\section*{Intervalley coupling at a graded sigmoidal interface}

I want the factor by which grading an interface reduces the coupling between the two silicon valleys at $\pm k_0$ on the $z$ axis. The confining potential is
\begin{equation}
U(z)=\frac{U_0}{1+e^{z/\tau}},\qquad U_0>0,\quad \tau>0 ,
\label{eq:U}
\end{equation}
so the barrier lies at $z<0$, the well lies at $z>0$, and the energy zero is the conduction-band edge deep in the well. The claim to derive is that, for an envelope varying slowly across the interface, the sharp-interface coupling is multiplied by
\begin{equation}
S=\frac{X}{\sinh X},\qquad X=2\pi k_0\tau .
\label{eq:claim}
\end{equation}

\subsection*{Premises}

\begin{enumerate}
\item The two valley states share one real envelope $F(z)$:
\begin{equation}
\psi_\pm(z)=F(z)\,e^{\pm ik_0z}\,u_\pm(z),
\end{equation}
with lattice-periodic parts $u_\pm$. I treat them as orthonormal, with equal diagonal energies.
\item The intervalley matrix element comes from $U$. In the product $u_+^*u_-$ I keep the constant Fourier component and call it $C$.
\item In the interface integral the envelope density follows
\begin{equation}
n(z)=F(z)^2=n_0e^{\kappa z},\qquad 0<\kappa<\frac1\tau .
\label{eq:n}
\end{equation}
It decays into the barrier and grows towards the well. Slow variation means the limit $\kappa\to0^+$ at fixed $k_0$ and $\tau$.
\item The graded and the sharp interface are compared at the same $C$, $U_0$, $n_0$ and $\kappa$. The sharp one is the step $U_{\mathrm s}(z)=U_0$ for $z<0$ and $U_{\mathrm s}(z)=0$ for $z>0$.
\end{enumerate}

The third premise is a model of the density where $U$ acts. On the barrier side $U$ tends to $U_0$, and the factor $e^{\kappa z}$ makes the integral converge. On the well side $U$ falls as $e^{-z/\tau}$, so the product $Un$ falls as $e^{-(1/\tau-\kappa)z}$. Both ends therefore converge for the stated range of $\kappa$. At $\kappa=0$ the integrand would oscillate without decay in the barrier, which is why I integrate first and take the slow limit afterwards.

\subsection*{From the matrix element to the splitting}

With $q=2k_0$, the first two premises give
\begin{equation}
\Delta=\langle\psi_+|U|\psi_-\rangle
=C\int_{-\infty}^{\infty}U(z)\,n(z)\,e^{-iqz}\,dz .
\label{eq:Delta}
\end{equation}
The exponent is $-2ik_0z$ because the complex conjugate of $e^{ik_0z}$ multiplies $e^{-ik_0z}$.

Measured from the common diagonal energy, the two-valley Hamiltonian is
\begin{equation}
H=\begin{pmatrix}0&\Delta\\ \Delta^*&0\end{pmatrix}.
\end{equation}
Its characteristic equation is $E^2-|\Delta|^2=0$, so $E=\pm|\Delta|$ and the valley splitting is
\begin{equation}
E_{\mathrm{VS}}=2|\Delta| .
\label{eq:EVS}
\end{equation}
A factor multiplying $\Delta$ thus changes the splitting by its modulus. Its phase changes the relative phase of the two valleys in the eigenstates.

\subsection*{The sharp interface}

For the step, the integral runs over the barrier:
\begin{equation}
\Delta_{\mathrm s}=CU_0n_0\int_{-\infty}^{0}e^{(\kappa-iq)z}\,dz
=\frac{CU_0n_0}{\kappa-iq}.
\label{eq:sharp}
\end{equation}
The lower limit contributes zero because $\kappa>0$. In the slow limit this becomes
\begin{equation}
\Delta_{\mathrm s}\to\frac{iCU_0n_0}{2k_0}.
\end{equation}
The coupling of the step is set by the density at the interface, $n_0$, and it stays finite as $\kappa\to0^+$.

\subsection*{The graded interface}

I insert \eqref{eq:U} and \eqref{eq:n} into \eqref{eq:Delta} and set $z=\tau x$:
\begin{equation}
\Delta=CU_0n_0\tau\,J(a),\qquad
J(a)=\int_{-\infty}^{\infty}\frac{e^{ax}}{1+e^x}\,dx,\qquad
a=\tau(\kappa-iq).
\label{eq:J}
\end{equation}
The real part of $a$ is $\kappa\tau$, which lies between 0 and 1.

To find $J$, I integrate $f(x)=e^{ax}/(1+e^x)$ anticlockwise around the rectangle with corners $-R$, $R$, $R+2\pi i$ and $-R+2\pi i$. There are three ingredients.

First, the upper edge repeats the lower one up to a factor. The denominator has period $2\pi i$, hence
\begin{equation}
f(x+2\pi i)=e^{2\pi ia}f(x).
\end{equation}
The upper edge is traversed from right to left, so as $R\to\infty$ the two horizontal edges together give $(1-e^{2\pi ia})J$.

Second, the vertical edges vanish. On them, with $0\le y\le2\pi$,
\begin{equation}
|e^{a(\pm R+iy)}|\le e^{\pm R\,\mathrm{Re}\,a}\,e^{2\pi|\mathrm{Im}\,a|}.
\end{equation}
On the right the denominator has modulus at least $e^R-1$, and the integrand vanishes because $\mathrm{Re}\,a<1$. On the left the denominator has modulus at least $1-e^{-R}$, and the integrand vanishes because $\mathrm{Re}\,a>0$. Each vertical edge has the fixed length $2\pi$, so both contributions tend to zero.

Third, the rectangle encloses one pole, at $x=i\pi$. The derivative of $1+e^x$ there is $e^{i\pi}=-1$, which gives the residue $-e^{i\pi a}$.

The residue theorem now reads
\begin{equation}
(1-e^{2\pi ia})J=-2\pi i\,e^{i\pi a}.
\end{equation}
Since $0<\mathrm{Re}\,a<1$, the bracket is nonzero. Dividing by it, and then dividing numerator and denominator by $e^{i\pi a}$, I get
\begin{equation}
J(a)=\frac{2\pi i}{e^{i\pi a}-e^{-i\pi a}}=\frac{\pi}{\sin\pi a}.
\label{eq:Jres}
\end{equation}
The graded coupling is therefore
\begin{equation}
\Delta=\frac{\pi\tau\,CU_0n_0}{\sin[\pi\tau(\kappa-iq)]}.
\label{eq:graded}
\end{equation}

\subsection*{The ratio and its slow limit}

Dividing \eqref{eq:graded} by \eqref{eq:sharp} removes $C$, $U_0$ and $n_0$:
\begin{equation}
S_\kappa=\frac{\Delta}{\Delta_{\mathrm s}}
=\frac{\pi\tau(\kappa-iq)}{\sin[\pi\tau(\kappa-iq)]}.
\label{eq:Sk}
\end{equation}
As $\tau\to0$ at fixed $\kappa$ and $q$, the argument of the sine tends to zero and $S_\kappa\to1$. The step is recovered.

For the slow limit I let $\kappa\to0^+$ and write $X=\pi\tau q=2\pi k_0\tau$. With $\sin(-iX)=-i\sinh X$,
\begin{equation}
S=\lim_{\kappa\to0^+}S_\kappa
=\frac{-iX}{-i\sinh X}
=\frac{2\pi k_0\tau}{\sinh(2\pi k_0\tau)} .
\label{eq:S}
\end{equation}
This is \eqref{eq:claim}. The factor is real and positive, so in this limit grading leaves the phase of the coupling unchanged and multiplies the splitting by $S$.

\subsection*{How slow the envelope has to be}

Formula \eqref{eq:Sk} also holds at finite $\kappa$, so I can bound the error of the slow limit. Let $A=\pi\kappa\tau$, which lies between 0 and $\pi$. From
\begin{equation}
\sin(A-iX)=\sin A\cosh X-i\cos A\sinh X
\end{equation}
and $\cosh^2X=1+\sinh^2X$ I find $|\sin(A-iX)|^2=\sin^2A+\sinh^2X$. Hence
\begin{equation}
|S_\kappa|^2=\frac{A^2+X^2}{\sin^2A+\sinh^2X},
\label{eq:mod}
\end{equation}
and division by $S^2=X^2/\sinh^2X$ gives
\begin{equation}
\frac{|S_\kappa|^2}{S^2}
=\frac{1+A^2/X^2}{1+\sin^2A/\sinh^2X}.
\end{equation}
Because $\sin^2A<A^2$ and $\sinh^2X>X^2$, the numerator exceeds the denominator. Because the denominator exceeds 1, the ratio stays below the numerator. With $A/X=\kappa/(2k_0)$ the two statements combine into
\begin{equation}
S<|S_\kappa|<S\sqrt{1+\left(\frac{\kappa}{2k_0}\right)^2}.
\label{eq:bound}
\end{equation}
The slow limit is a lower bound on the splitting ratio in this model. The relative excess is at most of second order in $\kappa/(2k_0)$.

The phase responds at first order. Differentiating the logarithm of \eqref{eq:Sk} at $\kappa=0$ gives
\begin{equation}
\left.\frac{\partial\ln S_\kappa}{\partial\kappa}\right|_{\kappa=0}
=-i\pi\tau\left(\coth X-\frac1X\right).
\label{eq:phase}
\end{equation}
The right side is imaginary. To first order the envelope slope therefore rotates $\Delta$ in the complex plane and leaves $|\Delta|$ unchanged, in agreement with \eqref{eq:bound}.

\subsection*{A second route: averaging over step positions}

I can read the same factor as a phase average. The normalised slope of the potential is
\begin{equation}
w(s)=-\frac{U'(s)}{U_0}=\frac{1}{4\tau\cosh^2(s/2\tau)} .
\end{equation}
It is positive and even, and it integrates to 1 because $U$ falls from $U_0$ to 0. Since $U(z)=U_0\int_z^\infty w(s)\,ds$, the graded potential is a weighted superposition of steps located at $s$. A step at $s$ has the coupling
\begin{equation}
CU_0n_0\int_{-\infty}^{s}e^{(\kappa-iq)z}\,dz
=\Delta_{\mathrm s}\,e^{(\kappa-iq)s}.
\end{equation}
The double integral over $z$ and $s$ converges absolutely for $0<\kappa<1/\tau$, so by Fubini's theorem I may exchange the order of integration:
\begin{equation}
S_\kappa=\int_{-\infty}^{\infty}w(s)\,e^{(\kappa-iq)s}\,ds .
\label{eq:avg}
\end{equation}
At $\kappa\to0^+$ the odd part drops out, and
\begin{equation}
S=\int_{-\infty}^{\infty}w(s)\cos(2k_0s)\,ds .
\end{equation}
Steps at different depths contribute with different valley phases $2k_0s$, and their sum is smaller than the coupling of one step.

\subsection*{Weak and strong grading}

For small $X$ I use $\sinh X=X+X^3/6+\dots$ and obtain
\begin{equation}
S=1-\frac{X^2}{6}+\dots
\end{equation}
Expanding the cosine average gives $1-2k_0^2\langle s^2\rangle+\dots$, where $\langle s^2\rangle$ is the variance of the step positions. Comparing the two expansions, I find
\begin{equation}
\langle s^2\rangle=\frac{\pi^2\tau^2}{3}.
\end{equation}
The first loss of coupling is thus quadratic in the width of the interface.

For any $X>0$ the definition of $\sinh$ gives
\begin{equation}
S=\frac{2Xe^{-X}}{1-e^{-2X}} .
\label{eq:asym}
\end{equation}
As $X\to\infty$ the denominator tends to 1, which leaves
\begin{equation}
S\simeq4\pi k_0\tau\,e^{-2\pi k_0\tau}.
\end{equation}
This is the exponential suppression. Its exponent is $q$ times $\pi\tau$, the distance from the real axis to the nearest pole of $U(z)$.

Between the two regimes the factor falls monotonically:
\begin{equation}
\frac{dS}{dX}=\frac{\sinh X-X\cosh X}{\sinh^2X}<0 ,
\end{equation}
because $\tanh X<X$ for $X>0$.

The factor $S$ starts along the weak-grading parabola, then leaves it and approaches the exponential form from above as $X$ grows. The plot shows $S$ in the slow limit $\kappa\to0^+$ against $X=2\pi k_0\tau$, together with the approximations $1-X^2/6$ and $2Xe^{-X}$.

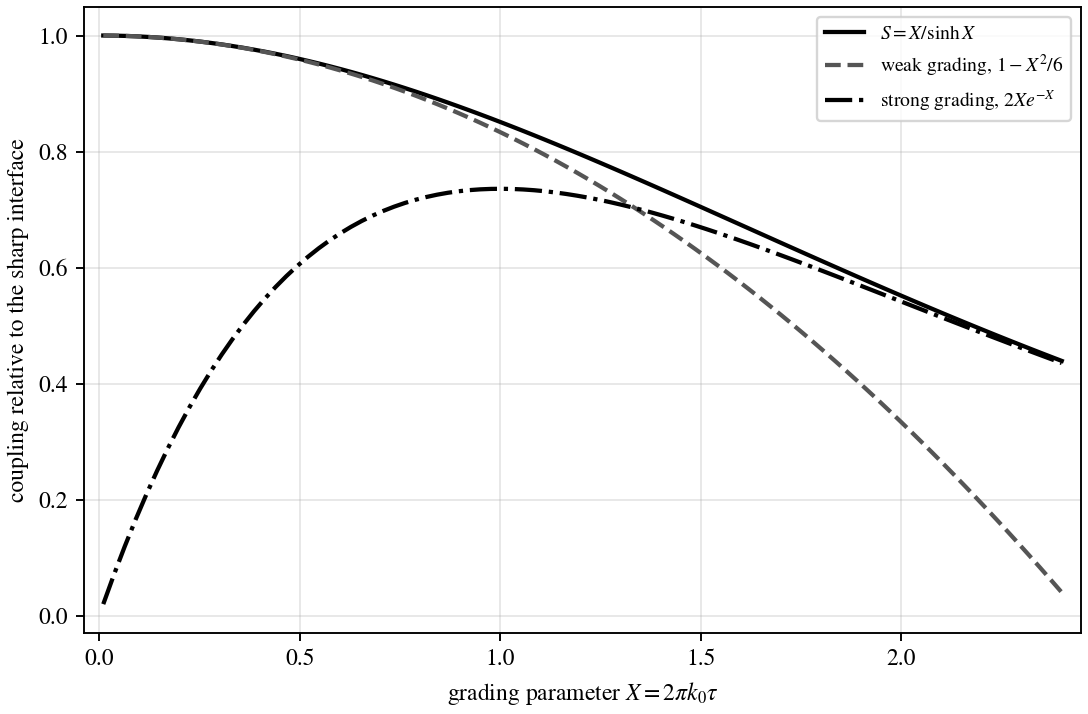

The length $\tau$ has to be kept apart from the full width of the transition. Solving \eqref{eq:U} for position gives $z=\tau\ln(U_0/U-1)$. The potential therefore drops from $\tfrac{9}{10}U_0$ to $\tfrac{1}{10}U_0$ over
\begin{equation}
W=2\tau\ln9 .
\label{eq:W}
\end{equation}
Inserting $W$ in place of $\tau$ in \eqref{eq:S} would multiply the argument $X$ by $2\ln9$.

\subsection*{Numerical illustration: a model Si/SiGe interface}

I take $\tau=0.05$ nm. The valley position is an assumed $k_0=10$ nm$^{-1}$, and the logarithmic slope of the density is an assumed $\kappa=4$ nm$^{-1}$. For the sharp interface with the same density I assume a valley splitting of 0.5 meV. The results below belong to this model.

The product $\kappa\tau$ is 0.200, which satisfies the convergence condition in \eqref{eq:n}. By \eqref{eq:W} the potential changes over $W=0.220$ nm. The argument of the suppression factor is
\begin{equation}
X=2\pi k_0\tau=3.14,
\end{equation}
and the slow-envelope factor is
\begin{equation}
S=\frac{X}{\sinh X}=0.272.
\end{equation}
The leading exponential form $2Xe^{-X}$ gives 0.272.

At the finite slope $\kappa$, equation \eqref{eq:mod} gives
\begin{equation}
|S_\kappa|=0.277.
\end{equation}
This exceeds $S$ by 1.8 percent, within the limit of 2.0 percent set by \eqref{eq:bound}. By \eqref{eq:EVS} the splitting scales with $|S_\kappa|$, so grading reduces it from the assumed 0.5 meV to
\begin{equation}
E_{\mathrm{VS}}=0.139\ \text{meV}.
\end{equation}